# Strain-gradient length from the fourth moment of the force constants

## Question

A Bravais crystal carries a plane wave along a symmetry axis. The lattice planes normal to the axis have spacing $d$ and are coupled by interplanar force constants $K_n$.

1. Derive the dispersion relation and expand it to fourth order in the wave number $q$. Identify the sound speed $v$ and the strain-gradient length $\ell$.
2. Find the second-gradient stiffness that reproduces this expansion in a continuum, and examine the stability of that continuum.
3. Recast the correction as gradient inertia and show that the instability is removed.
4. Evaluate the results for a model of the longitudinal [100] branch of copper.

## Premises and conventions

- The lattice is harmonic, infinite and free of initial stress, with one atom of mass $M$ per primitive cell.
- The wave vector lies along the $x$ axis, normal to the planes. Plane $s$ sits at $x_s=sd$, and all its atoms have the same displacement $u_s(t)$.
- Symmetry fixes the polarisation, so the force on each atom is parallel to its displacement. For longitudinal motion along a fourfold axis this holds because the displacement pattern is unchanged by a quarter turn about the axis through any atom. The force on that atom must then be unchanged too, and so it lies along the axis.
- The forces have finite range, so every sum over $n$ has finitely many terms. Sums run over $n\ge 1$.
- Waves are written $e^{i(qx-\omega t)}$ with real $q$.
- The moments of the force constants are
$$S_2=\sum_n n^2K_n,\qquad S_4=\sum_n n^4K_n ,$$
and $S_2>0$ is assumed, which will turn out to be the condition for a real, nonzero sound speed.

## Solution to part 1: the lattice

**Step 1. Equation of motion.** Let $\Phi_{ij}$ be the second derivative of the potential energy with respect to the displacements of atoms $i$ and $j$ along the polarisation direction. The force on atom $i$ is $-\sum_j\Phi_{ij}u_j$. A uniform translation produces no force, so $\sum_j\Phi_{ij}=0$, and the force can be written
$$F_i=\sum_{j\neq i}(-\Phi_{ij})(u_j-u_i).$$

Collect the atoms $j$ by planes. For an atom $i$ in plane $s$, define
$$K_n=-\sum_{j\,\in\,\text{plane } s+n}\Phi_{ij}.$$
Thus $K_n$ is counted per atom. Atoms in the same plane as $i$ contribute nothing, since $u_j=u_i$ there.

The second derivatives are symmetric, $\Phi_{ij}=\Phi_{ji}$. In a Bravais crystal they depend on the separation vector alone, so a separation $\mathbf R$ and its reverse $-\mathbf R$ have equal constants. Therefore $K_{-n}=K_n$, and
$$M\ddot u_s=\sum_n K_n\,(u_{s+n}+u_{s-n}-2u_s).$$

**Step 2. Dispersion relation.** Insert $u_s=Ue^{i(qsd-\omega t)}$ and divide by $u_s$:
$$-M\omega^2=\sum_nK_n\left(e^{inqd}+e^{-inqd}-2\right).$$
Since $e^{i\theta}+e^{-i\theta}=2\cos\theta$ and $1-\cos\theta=2\sin^2(\theta/2)$,
$$\omega^2=\frac{2}{M}\sum_nK_n\,[1-\cos(nqd)]=\frac{4}{M}\sum_nK_n\sin^2\frac{nqd}{2}.$$

**Step 3. Long-wavelength expansion.** Taylor's theorem gives
$$1-\cos\theta=\frac{\theta^2}{2}-\frac{\theta^4}{24}+r(\theta),\qquad |r(\theta)|\le\frac{\theta^6}{720},$$
because the sixth derivative of the cosine has magnitude at most 1. Put $\theta=nqd$ and sum:
$$\omega^2=\frac{d^2S_2}{M}\,q^2-\frac{d^4S_4}{12M}\,q^4+O(q^6).$$
The remainder is bounded by
$$\frac{2}{M}\sum_n|K_n|\frac{(nqd)^6}{720}=\frac{d^6q^6}{360M}\sum_n n^6|K_n|.$$

**Step 4. Identification.** Take the $q^2$ term out as a factor:
$$\boxed{\;\omega^2=v^2q^2\,(1-\ell^2q^2)+O(q^6),\qquad v^2=\frac{d^2S_2}{M},\qquad \ell^2=\frac{d^2}{12}\,\frac{\sum_n n^4K_n}{\sum_n n^2K_n}\;}$$

The mass cancels from $\ell^2$, and so does any common factor of the force constants. The length depends on the spacing and on the ratios of the $K_n$.

**Step 5. Sign of $\ell^2$.** The symbol $\ell^2$ denotes the coefficient above, which has the sign of $S_4$. If no $K_n$ is negative, then
$$S_4-S_2=\sum_n n^2(n^2-1)K_n\ge 0,$$
so $\ell^2\ge d^2/12$. Equality holds when $K_1$ is the sole nonzero constant. If some $K_n$ are negative, $S_4$ can be negative while $S_2$ is positive, and then $\ell^2<0$.

## Solution to part 2: the second-gradient continuum

**Step 6. Field equation.** Let $A$ be the area per atom in a plane. The volume per atom is $Ad$, and the mass density is $\rho=M/(Ad)$. Take a displacement field $u(x,t)$ with the Lagrangian density
$$\mathcal L=\tfrac12\rho\,u_t^2-\tfrac12C\,u_x^2-\tfrac12B\,u_{xx}^2 ,$$
where subscripts denote partial derivatives, $C$ is the elastic modulus of the wave and $B$ is the second-gradient stiffness. Vary $u$ by a smooth $\delta u$ that vanishes outside a bounded region of $x$ and $t$. Integration by parts then leaves no boundary terms. The first two terms need one integration each and the third needs two, which gives
$$\rho\,u_{tt}=C\,u_{xx}-B\,u_{xxxx}.$$

**Step 7. Matching.** For a plane wave, $u_{tt}=-\omega^2u$, $u_{xx}=-q^2u$ and $u_{xxxx}=q^4u$. Hence
$$\rho\,\omega^2=Cq^2+Bq^4 .$$
Comparison with Step 4 gives
$$C=\rho v^2=\frac{d\,S_2}{A},\qquad \boxed{\;B=-C\ell^2=-\frac{d^3S_4}{12A}\;}$$
For $\ell^2>0$ the matching stiffness is negative.

**Step 8. Instability.** With this $B$, the truncated continuum has the dispersion relation
$$\omega^2=v^2q^2(1-\ell^2q^2)$$
at every real $q$. Let $\ell^2>0$ and $\ell>0$. For $q>1/\ell$ the right side is negative, so $\omega=\pm i\gamma$ with
$$\gamma=vq\sqrt{\ell^2q^2-1}.$$
One of the two solutions grows as $e^{\gamma t}$. Since $\gamma$ increases without bound with $q$, there is no upper limit to the growth rate.

The elastic energy shows the same threshold. For $u=U\cos qx$, the average of $\tfrac12Cu_x^2+\tfrac12Bu_{xx}^2$ over a wavelength is
$$\bar w=\tfrac14\,C\,U^2q^2\,(1-\ell^2q^2),$$
because the squared sine and cosine each average to $\tfrac12$. This energy is negative for $q>1/\ell$.

The instability need not belong to the lattice. If $K_1>0$ and no $K_n$ is negative, the sum of squared sines in Step 2 is positive for $0<|q|\le\pi/d$, so every lattice frequency in that range is real. In that case the instability comes from using the fourth-order polynomial at all $q$.

If $\ell^2<0$, then $B>0$ and $1-\ell^2q^2>0$ at every $q$. The truncated continuum is then stable as it stands.

## Solution to part 3: gradient inertia

**Step 9. Exchange of derivatives.** Let $\ell^2>0$. Division of the field equation by $\rho$, with $B=-\rho v^2\ell^2$, gives
$$u_{tt}=v^2u_{xx}+\ell^2\,(v^2u_{xx})_{xx}.$$
To leading order in $q$, $v^2u_{xx}=u_{tt}$. Use this relation inside the correction term:
$$u_{tt}-\ell^2u_{xxtt}=v^2u_{xx}.$$
This is a new field equation. Its agreement with the lattice expansion is checked in Step 10.

It follows from the Lagrangian density
$$\mathcal L'=\tfrac12\rho\left(u_t^2+\ell^2u_{xt}^2\right)-\tfrac12C\,u_x^2 .$$
Variation of the term with $u_{xt}^2$ requires two integrations by parts and contributes $+\rho\ell^2u_{xxtt}$. The other terms contribute $-\rho u_{tt}$ and $+Cu_{xx}$. The correction is now a positive kinetic energy of the strain rate, and the elastic energy is never negative.

**Step 10. Dispersion and stability.** A plane wave has $u_{xxtt}=q^2\omega^2u$, so $\omega^2(1+\ell^2q^2)=v^2q^2$ and
$$\boxed{\;\omega^2=\frac{v^2q^2}{1+\ell^2q^2}\;}$$
Its difference from the truncated form is
$$\frac{v^2q^2}{1+\ell^2q^2}-v^2q^2(1-\ell^2q^2)=\frac{v^2\ell^4q^6}{1+\ell^2q^2},$$
which is of order $q^6$. Both continua therefore match the lattice through order $q^4$. In the recast form $\omega^2$ is positive for every real $q\neq0$ and tends to $v^2/\ell^2$ as $q\to\infty$. No plane wave grows.

## Solution to part 4: copper, longitudinal [100] branch

**Geometry.** Copper is face-centred cubic. With cubic lattice parameter $a$, the planes normal to [100] are spaced by $d=a/2$. Each square of area $a^2$ in a plane holds two atoms, so $A=a^2/2=2d^2$ and $\rho=M/(2d^3)$.

**Data.** The compiled modulus is $C_{11}=$ 168.3 GPa at room temperature (listed by D. N. Blaschke). The atomic mass is taken as 63.5 amu. The plane spacing is an assumed 0.18 nm. The force constants are those of an assumed model with $K_2/K_1=$ 0.03 and $K_n=0$ for $n\ge3$. The results below belong to this model.

**Force constants.** A longitudinal wave along [100] in a cubic crystal has $\rho v^2=C_{11}$, so $C=C_{11}$. Step 7 with $A=2d^2$ then gives $S_2=2dC_{11}$. Since $S_2=K_1+4K_2$,
$$K_1=\frac{2dC_{11}}{1+4K_2/K_1}.$$
This yields $K_1=$ 54.1 N/m and $K_2=$ 1.62 N/m.

**Sound speed and length.** The density is 9040 kg/m³, and $v=\sqrt{C_{11}/\rho}=$ 4310 m/s. For the length,
$$\frac{\ell^2}{d^2}=\frac{1+16K_2/K_1}{12\,(1+4K_2/K_1)},$$
which equals 0.110. Hence $\ell=$ 0.0597 nm.

**Stiffness and threshold.** The second-gradient stiffness is $B=-C_{11}\ell^2=$ −6.00 × 10⁻¹⁰ N. The truncated continuum is unstable beyond $1/\ell=$ 16.7 nm⁻¹. The zone boundary lies at $\pi/d=$ 17.5 nm⁻¹, so the threshold falls inside the first Brillouin zone.

**Comparison.** The table lists the dimensionless quantity $\omega^2d^2/v^2$ for the lattice model and the two continua.

| $qd$ | Lattice | Truncated continuum | Gradient inertia |
|---|---|---|---|
| $\pi/4$ | 0.577 | 0.575 | 0.578 |
| $\pi/2$ | 1.89 | 1.80 | 1.94 |
| $\pi$ | 3.57 | −0.857 | 4.73 |

At the zone boundary the truncated continuum gives a negative $\omega^2$, with growth rate $\gamma=$ 2.22 × 10¹³ s⁻¹. The lattice model and the gradient-inertia continuum both give a positive $\omega^2$ there.

How far into the Brillouin zone do the two continua follow the lattice? The plot shows $\omega^2d^2/v^2$ against $qd$ from zero to the zone boundary, with $K_2/K_1=$ 0.03 held fixed. The three curves merge at small $qd$; further out gradient inertia runs above the lattice curve, while the truncated continuum falls below it and crosses zero at $qd=d/\ell=$ 3.01, just short of the zone boundary.

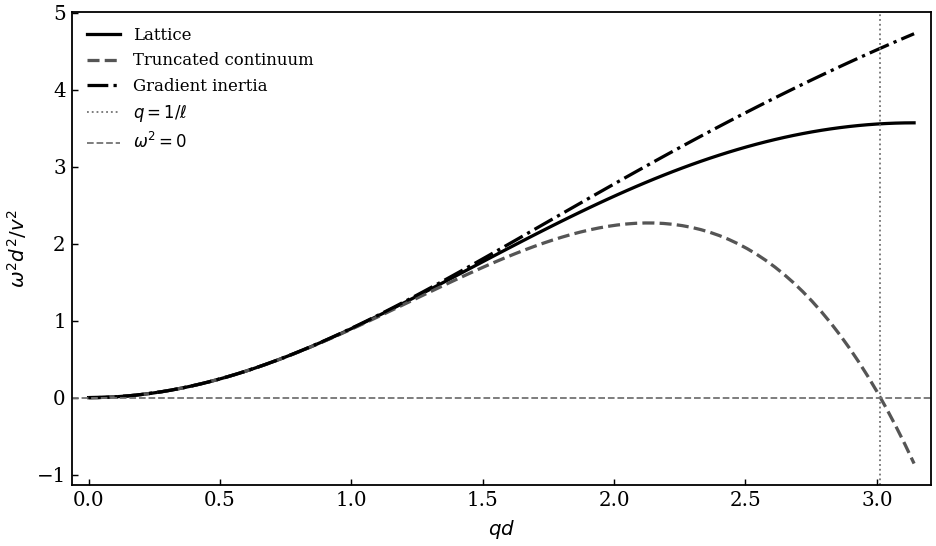

